SHARE OF COLLISION ENERGY LOSS CARRIED BY FAST SECONDARY ELECTRONS

An electron of kinetic energy E loses energy in a solid through many small transfers and a few large ones. A large transfer creates a fast secondary electron, which carries its energy away from the primary track. This appendix derives the fraction f of the collision stopping that belongs to secondaries created with energy above a threshold W. For W ≪ E the result is

f = ln(e_N E/(8W)) / [2 ln(√(e_N/2) E/J)],

where e_N = 2.718 is the base of natural logarithms, √(e_N/2) = 1.166, and J is the mean excitation energy of the target.

1. Premises and conventions

(a) The primary is nonrelativistic, with E = mv²/2 = ħ²k²/(2m). Its interaction with the target electrons is treated in the first Born approximation, under the condition K/(ħv) ≪ 1. Here K = q_e²/(4πε₀), q_e is the elementary charge and m the electron mass.

(b) The target holds Z electrons in its ground state. They interact with one another and with fixed nuclei through potentials that depend on positions alone. The excitation energies Δ_n are counted from the ground state, and sums over n include integrals over continuous spectra. The ground state is invariant under time reversal and unpolarised in spin.

(c) The excitation energies that carry the dipole strength lie between b and B, with B ≪ W and B² ≪ 4Eb. A target electron that receives a recoil energy far above B responds like a free electron at rest.

(d) After a hard collision the slower outgoing electron is called the secondary. Its energy is the transfer Q, because binding is neglected in such a collision. Hence 0 < Q ≤ E/2.

(e) Exchange between primary and target electron is included in hard collisions and omitted in soft ones. Section 4 derives what the omission amounts to for a free target electron.

(f) Stopping means energy loss per unit path at the current energy E. It counts collisions with electrons and leaves out radiation. The fraction f therefore refers to one point on the track, and a secondary is classified by its energy at creation.

The symbol ≪ denotes the limit in which the ratio of the two sides tends to zero.

2. Cross section for exciting the target

Let the primary change its wave vector from k to k′ and give up the momentum ħq. The Fourier transform of K/|r − r_j| is (4πK/q²) exp(iq·r_j). The Born cross section for exciting state n is therefore

dσ_n/dΩ = (k′/k) (m/(2πħ²))² (4πK/q²)² |F_n(q)|²,

F_n(q) = ⟨n| Σ_j exp(iq·r_j) |0⟩.

The nuclei add nothing to excitation: their interaction with the primary does not contain the target electrons' coordinates, so its matrix element is proportional to ⟨n|0⟩ = 0.

From q² = k² + k′² − 2kk′ cos θ it follows that dΩ = 2πq dq/(kk′) after integration over azimuth. Thus

dσ_n = [8πm²K²/(ħ⁴k²)] |F_n|² dq/q³.

Define the recoil energy ε = ħ²q²/(2m), the energy that a free electron at rest would take up with momentum ħq. Then dq/q³ = ħ² dε/(4mε²), and with ħ²k² = 2mE,

dσ_n = (πK²/E) |F_n|² dε/ε².   (1)

For one free electron at rest |F| = 1 and the energy transfer Q equals ε. Equation (1) then becomes the Rutherford formula

dσ = (πK²/E) dQ/Q².   (2)

3. Energy loss in soft collisions

Choose an auxiliary energy w with B ≪ w ≪ E. Collisions with a loss below w are called soft. The choice of w will drop out of the total.

Sum rule. Define the generalised oscillator strength

f_n(q) = Δ_n |F_n(q)|²/ε.

Let A = Σ_j exp(iq·r_j), and let H be the target Hamiltonian with its ground-state energy set to zero. Expanding the double commutator and inserting a complete set of states gives

⟨0|[A†,[H,A]]|0⟩ = Σ_n Δ_n (|⟨n|A|0⟩|² + |⟨n|A†|0⟩|²).

By time-reversal invariance the two sums on the right are equal. On the left the potentials commute with A, so the kinetic energy alone contributes. For one electron with momentum operator p,

[p²/(2m), exp(iq·r)] = exp(iq·r) (ħq·p/m + ε).

The outer commutator with exp(−iq·r) shifts p by ħq and leaves ħ²q²/m = 2ε. Terms that join two different electrons vanish. The left side is thus 2Zε, and

Σ_n f_n(q) = Z for every q.   (3)

Lower limit of the recoil. Energy conservation gives k² − k′² = 2mΔ_n/ħ². The smallest momentum transfer occurs in forward scattering:

q_min = k − k′ = (k² − k′²)/(k + k′) → Δ_n/(ħv) for Δ_n ≪ E.

The corresponding recoil energy is Δ_n²/(2mv²) = Δ_n²/(4E).

The two ranges of recoil. Multiplying equation (1) by Δ_n and summing over n gives the soft energy loss per target, in units of πK²/E, as

L_soft = Σ_n ∫ f_n(q) dε/ε.

Divide the integral at an energy ε₁ with B²/(4E) ≪ ε₁ ≪ b. Premise (c) makes room for such a value.

Below ε₁ the wavelength 2π/q is long compared with the orbitals, and f_n(q) tends to the dipole oscillator strength f_n. This range contributes

Σ_n f_n ln(4Eε₁/Δ_n²) = Z ln(4Eε₁/J²),

with the mean excitation energy defined by

Z ln J = Σ_n f_n ln Δ_n.

Above ε₁ the states that carry the strength are kinematically accessible. For recoils up to the order of B this follows from B²/(4E) ≪ ε₁. For larger recoils Δ_n is close to ε, and ε²/(4E) < ε holds because ε < 4E. The sum rule (3) can then be applied under the integral. Since a recoil near w belongs to a practically free electron, the limit on the loss is also the limit on ε. This range contributes Z ln(w/ε₁).

In the sum ε₁ cancels:

L_soft = Z ln(4Ew/J²).   (4)

A solvable target. Let one electron be bound in an isotropic harmonic well of angular frequency ω, and put a = ε/(ħω). The factor exp(iq·r) turns the ground state into a displaced ground state, whose level populations follow a Poisson distribution:

|F_n|² = e_N^(−a) aⁿ/n!, with Δ_n = nħω.

The mean of n is a, so Σ_n Δ_n|F_n|² = ε, as equation (3) requires for Z = 1. As q → 0 the level n = 1 alone retains dipole strength, hence J = ħω.

Let x = ħω/(4E), so that the lower limit for level n is a = n²x. Level n contributes to L_soft the integral of e_N^(−a) a^(n−2)/(n−1)! over a. For n = 1 and x → 0 this is −γ − ln x, where γ is Euler's constant. For a fixed n ≥ 2 the lower limit tends to zero and the upper one to infinity, which gives (n−2)!/(n−1)! = 1/(n−1). With losses up to w = Nħω,

L_soft = −γ − ln x + Σ_{n=2}^{N} 1/(n−1).

When N is subsequently made large, the sum tends to ln N + γ. The result is ln(N/x) = ln(4Ew/(ħω)²), in agreement with equation (4).

4. Energy loss in hard collisions

Exchange. Let an electron of momentum p strike a free electron at rest, and let p₁ and p₂ be the final momenta, with p₂²/(2m) = Q. Momentum conservation gives p − p₁ = p₂, so the direct process transfers a momentum whose square is 2mQ. If the two outgoing electrons are interchanged, the transfer is p − p₂ = p₁, with square 2m(E − Q). The Born amplitude is inversely proportional to the squared momentum transfer. Up to a common factor the direct and exchange amplitudes are therefore

d = 1/Q and g = 1/(E − Q).

For unpolarised electrons the spin singlet has weight 1/4 and spatial amplitude d + g. The triplet has weight 3/4 and spatial amplitude d − g. The average is

(d + g)²/4 + 3(d − g)²/4 = d² + g² − dg.

The Rutherford formula (2) fixes the common factor, since it is the term d² alone. Each outgoing pair is counted once by taking 0 < Q ≤ E/2. This gives the nonrelativistic Møller cross section

dσ = (πK²/E) [1/Q² + 1/(E − Q)² − 1/(Q(E − Q))] dQ.   (5)

Integration. Multiply equation (5) by Q and integrate from W to E/2. With t = Q/E and u = W/E, the loss per target electron in units of πK²/E is

h(u) = ∫_u^{1/2} [1/t + t/(1 − t)² − 1/(1 − t)] dt.

Writing t = 1 − (1 − t) in the second numerator gives

t/(1 − t)² = 1/(1 − t)² − 1/(1 − t).

An antiderivative of the whole integrand is therefore ln t + 1/(1 − t) + 2 ln(1 − t). Inserting the limits yields

h(u) = ln(1/(2u)) + 2 − 1/(1 − u) − 2 ln 2 − 2 ln(1 − u).   (6)

At u = 1/2 this vanishes, as it must when the range of integration closes. For small u,

−1/(1 − u) = −1 − u − u² − u³ − …,

−2 ln(1 − u) = 2u + u² + 2u³/3 + ….

The quadratic terms cancel, and

h(u) = ln(e_N/(8u)) + u − u³/3 + ….   (7)

The constant e_N/8 has a simple origin. The upper limit E/2 supplies a factor 1/2, and the exchange terms supply 1 − 2 ln 2, which is the logarithm of e_N/4.

The exchange terms below w. For a free target electron, the second and third terms of equation (5) would add to the soft loss the amount

∫_0^{w/E} [t/(1 − t)² − 1/(1 − t)] dt = 1/(1 − w/E) − 1 + 2 ln(1 − w/E).

Its leading term is −w/E, which tends to zero for w ≪ E. This is the amount dropped by premise (e) in the free-electron case.

5. Total stopping and the fraction

The total loss per target is the soft part up to w plus the hard part from w upward. By equations (4) and (7), for w ≪ E,

L = Z ln(4Ew/J²) + Z ln(e_N E/(8w)) = Z ln(e_N E²/(2J²)).

The auxiliary energy w has cancelled. Hence

L = 2Z ln(√(e_N/2) E/J).   (8)

With N_t targets per unit volume, the collision stopping is S = N_t (πK²/E) L. The part due to secondaries above W is N_t (πK²/E) Z h(W/E). The density, Z and the prefactor cancel in the ratio:

f = h(W/E) / [2 ln(√(e_N/2) E/J)].   (9)

Equation (9) holds for B ≪ W ≤ E/2. In the limit W ≪ E, equation (7) turns it into

f = ln(e_N E/(8W)) / [2 ln(√(e_N/2) E/J)].   (10)

Two consequences follow. First, the leading correction to the numerator of equation (10) is +W/E. Secondly, J ≪ W makes e_N/(8W) smaller than √(e_N/2)/J, so the logarithm in the numerator is smaller than the one in the denominator and f stays below 1/2. If E grows formally without bound at fixed W and J, the nonrelativistic expression approaches 1/2 from below. The factor 2 in the denominator reflects two logarithmic ranges of the recoil energy: values of ε from J²/E to J and from J to E each span a factor E/J, up to constants.

6. Relativistic counterpart

The effect of the nonrelativistic assumption in premise (a) on f can be evaluated by replacing the two collision laws with their relativistic forms. Let τ = E/(mc²) and β = v/c, so that 1 − β² = 1/(1 + τ)². The common unit πK²/E becomes 2πK²/(mv²). Polarisation of the medium by the moving charge (the density effect) is left out of this model.

The relativistic Møller cross section replaces the integrand of h by

1/t + t/(1 − t)² + τ²t/(1 + τ)² − [(1 + 2τ)/(1 + τ)²]/(1 − t).

Integration from u to 1/2 gives

h_r(u) = ln(1/(2u)) + 2 − 1/(1 − u) − ln(2(1 − u)) + [τ²/(1 + τ)²](1/8 − u²/2) − [(1 + 2τ)/(1 + τ)²] ln(2(1 − u)).   (11)

Bethe's relativistic soft-collision formula gives, per target electron,

ln(2mc²τ(τ + 2)w/J²) − β².

Adding h_r(w/E) in the limit w ≪ E again removes w:

L_r/Z = ln((τ + 2)E²/J²) + 1 − ln 2 − β² + τ²/[8(1 + τ)²] − (1 + 2τ) ln 2/(1 + τ)².   (12)

The relativistic fraction is f_r = h_r(W/E)/(L_r/Z). For τ → 0, equations (11) and (12) return to equations (6) and (8).

7. Numerical illustration

Consider a model metal line under a resist, exposed with electrons of E = 40 keV. Secondaries created above W = 2 keV are counted as fast. The mean excitation energy is an assumed parameter, J = 160 eV, and the model is taken to satisfy premises (b) and (c). These values obey J < W/10 and W < E/10.

The numerator of equation (10) is ln(e_N E/(8W)) = 1.916. The denominator is 2 ln(√(e_N/2) E/J) = 11.35. Their ratio is

f = 0.169, or 16.9 % of the collision stopping.

Keeping the finite value W/E = 0.050 through equation (6) raises the numerator to 1.966 and the fraction to 17.3 %. The relativistic expressions, with β = 0.374, give h_r = 1.970, L_r/Z = 11.25 and f_r = 17.5 %.

The plot below shows the nonrelativistic fraction f against the threshold W, from equations (9) and (10), with E = 40 keV and J = 160 eV held fixed. The leading formula (10) falls increasingly below equation (9) as W grows. It reaches zero already at W = e_N E/8 = 13.6 keV, whereas equation (9) vanishes only at W = E/2.

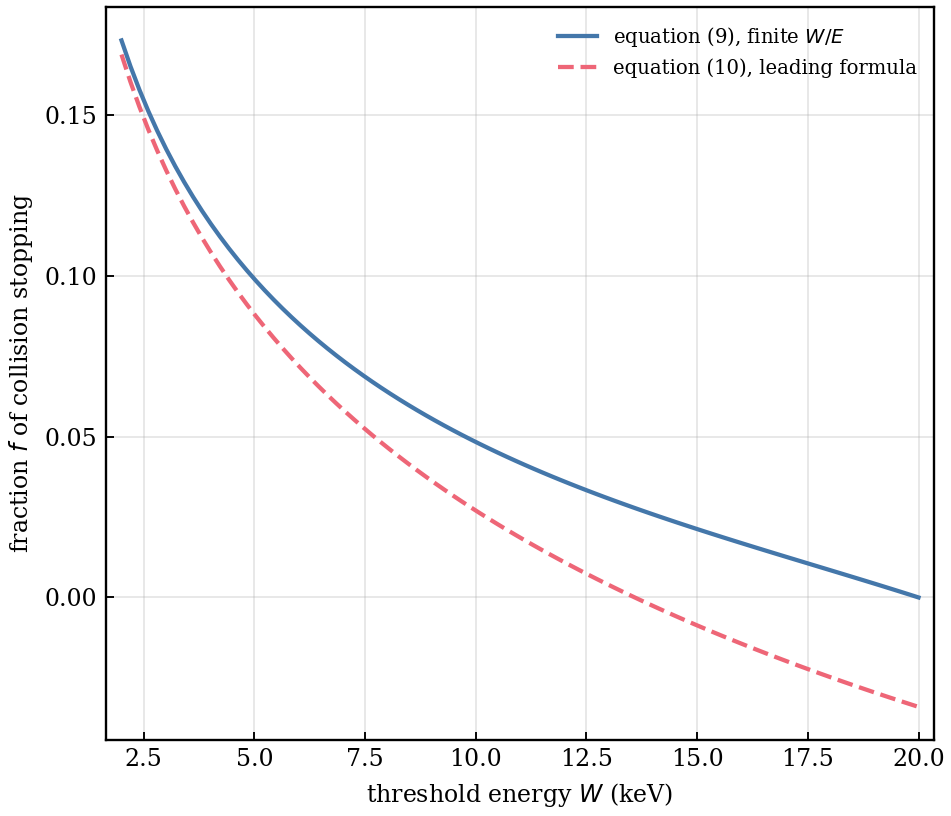

The dependence on the assumed J follows by differentiating equation (10):

d ln f/d ln J = 1/ln(√(e_N/2) E/J) = 0.176.

To first order, a J larger by 1 % therefore raises f by 0.18 % of its value. In this model, the collisions that create secondaries above 2 keV carry 16.9 % of the stopping according to the leading formula (10).